\section*{Maximum oscillation frequency of a multifinger MOSFET}

\subsection*{Problem}
A model of a 65 nm bulk silicon transistor has $N=$ 20 parallel gate fingers, each of width $W_f=$ 2 \textmu m and length $L=$ 65 nm. Each silicided polysilicon finger is contacted at one end. Its sheet resistance is assumed to be $R_\square=$ 10 $\Omega$ per square, and contact resistance is set to zero. The assumed small-signal values of the whole device are:

\begin{itemize}
\item transconductance $g_m=$ 40 mS and output conductance $g_{ds}=$ 4 mS;
\item capacitances $C_{gs}=$ 32 fF and $C_{gd}=$ 12 fF.
\end{itemize}

Source and bulk are grounded, and the circuit has no further elements. Find

\begin{enumerate}
\item the gate resistance $R_g$;
\item $f_{\max}$, where Mason's unilateral gain $U$ equals one, and $U$ at 60 GHz;
\item $f_{\max}$ after halving $W_f$ and doubling $N$, with the other small-signal values unchanged.
\end{enumerate}

\subsection*{Solution}
\paragraph{1. Gate resistance.} Let the gate current leave each finger uniformly along its width. At distance $x$ from the contact, the fraction $1-x/W_f$ of the finger's current remains. We define $R_g$ as the lumped resistance that dissipates the same power at the same total current. For $N$ fingers in parallel,
\begin{equation}
R_g=\frac{R_\square}{NL}\int_0^{W_f}\left(1-\frac{x}{W_f}\right)^2dx=\frac{R_\square W_f}{3NL}.
\end{equation}
This gives $R_g=$ 5.13 $\Omega$.

\paragraph{2. Unilateral gain.} Use the time factor $e^{j\omega t}$, with the gate as port 1 and the drain as port 2. Write $C=C_{gs}+C_{gd}$. Without $R_g$, the admittance matrix is
\begin{equation}
Y=\begin{pmatrix} j\omega C & -j\omega C_{gd}\\ g_m-j\omega C_{gd} & g_{ds}+j\omega C_{gd}\end{pmatrix},
\end{equation}
with determinant
\begin{equation}
\Delta=j\omega(Cg_{ds}+g_mC_{gd})-\omega^2C_{gs}C_{gd}.
\end{equation}
The series resistance adds $R_g$ to the 11 element of $Z^{(0)}=Y^{-1}$, giving $Z$. Mason's gain is
\begin{equation}
U=\frac{|z_{21}-z_{12}|^2}{4\det(\operatorname{Re}Z)},
\end{equation}
where the real part is taken element by element.

With $*$ denoting complex conjugation without transposition, $Z^{(0)}+Z^{(0)*}=Z^{(0)}(Y+Y^*)Z^{(0)*}$. The first row of $\operatorname{Re}Y$ is zero, so $\det(\operatorname{Re}Z^{(0)})=0$. Hence
\begin{equation}
\det(\operatorname{Re}Z)=R_g\operatorname{Re}\frac{j\omega C}{\Delta}
=\frac{R_g\,\omega^2C(Cg_{ds}+g_mC_{gd})}{|\Delta|^2}.
\end{equation}
Since $z_{21}-z_{12}=-g_m/\Delta$, the factor $|\Delta|^2$ cancels:
\begin{equation}
U=\frac{g_m^2}{4R_g\,\omega^2C(Cg_{ds}+g_mC_{gd})}.
\end{equation}
Thus $U\propto1/f^2$ in this circuit. Define $f_T=g_m/(2\pi C)$. Setting $U=1$ gives
\begin{equation}
f_{\max}=\frac{f_T}{2\sqrt{R_g(g_{ds}+2\pi f_TC_{gd})}},\qquad
U=\left(\frac{f_{\max}}{f}\right)^2.
\end{equation}

Now insert the values:
\begin{equation}
f_T=\frac{40\ \mathrm{mS}}{2\pi\,(44\ \mathrm{fF})}=145\ \mathrm{GHz},
\end{equation}
\begin{equation}
2\pi f_TC_{gd}=10.9\ \mathrm{mS},
\end{equation}
\begin{equation}
f_{\max}=\frac{145\ \mathrm{GHz}}{2\sqrt{5.13\ \Omega\,(4\ \mathrm{mS}+10.9\ \mathrm{mS})}}
=262\ \mathrm{GHz}.
\end{equation}
At 60 GHz, $U=$ 19.0, or $10\log_{10}U=$ 12.8 dB.

\paragraph{3. Narrower fingers.} The total width $NW_f$ stays fixed, while $W_f/N$ falls to one quarter. So $R_g$ falls to 1.28 $\Omega$. Since $f_{\max}\propto R_g^{-1/2}$ at fixed $f_T$, $g_{ds}$ and $C_{gd}$, it doubles to 523 GHz.

Two parallel lines fall with frequency, the one for the narrower fingers lying 6.02 dB higher and reaching $U=1$ at twice the frequency. They show $U$ in decibels for the two layouts, with $R_\square=$ 10 $\Omega$ per square, $L=$ 65 nm, $g_m=$ 40 mS, $g_{ds}=$ 4 mS, $C_{gs}=$ 32 fF and $C_{gd}=$ 12 fF held fixed.

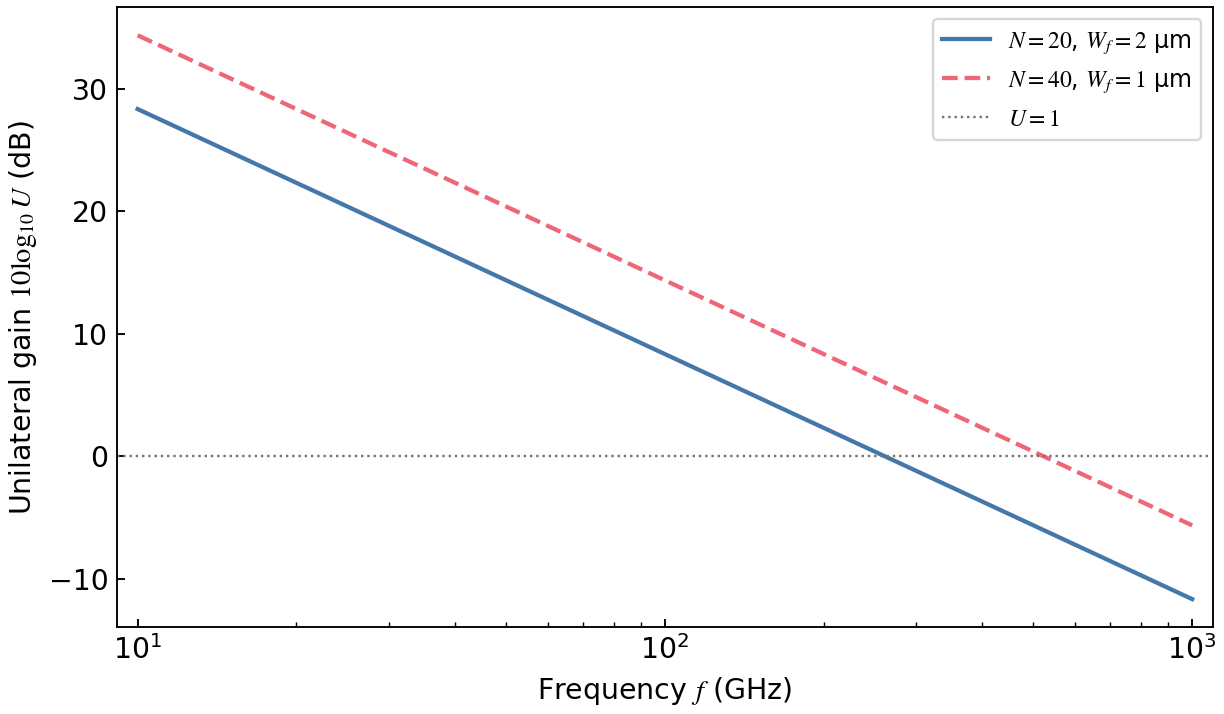

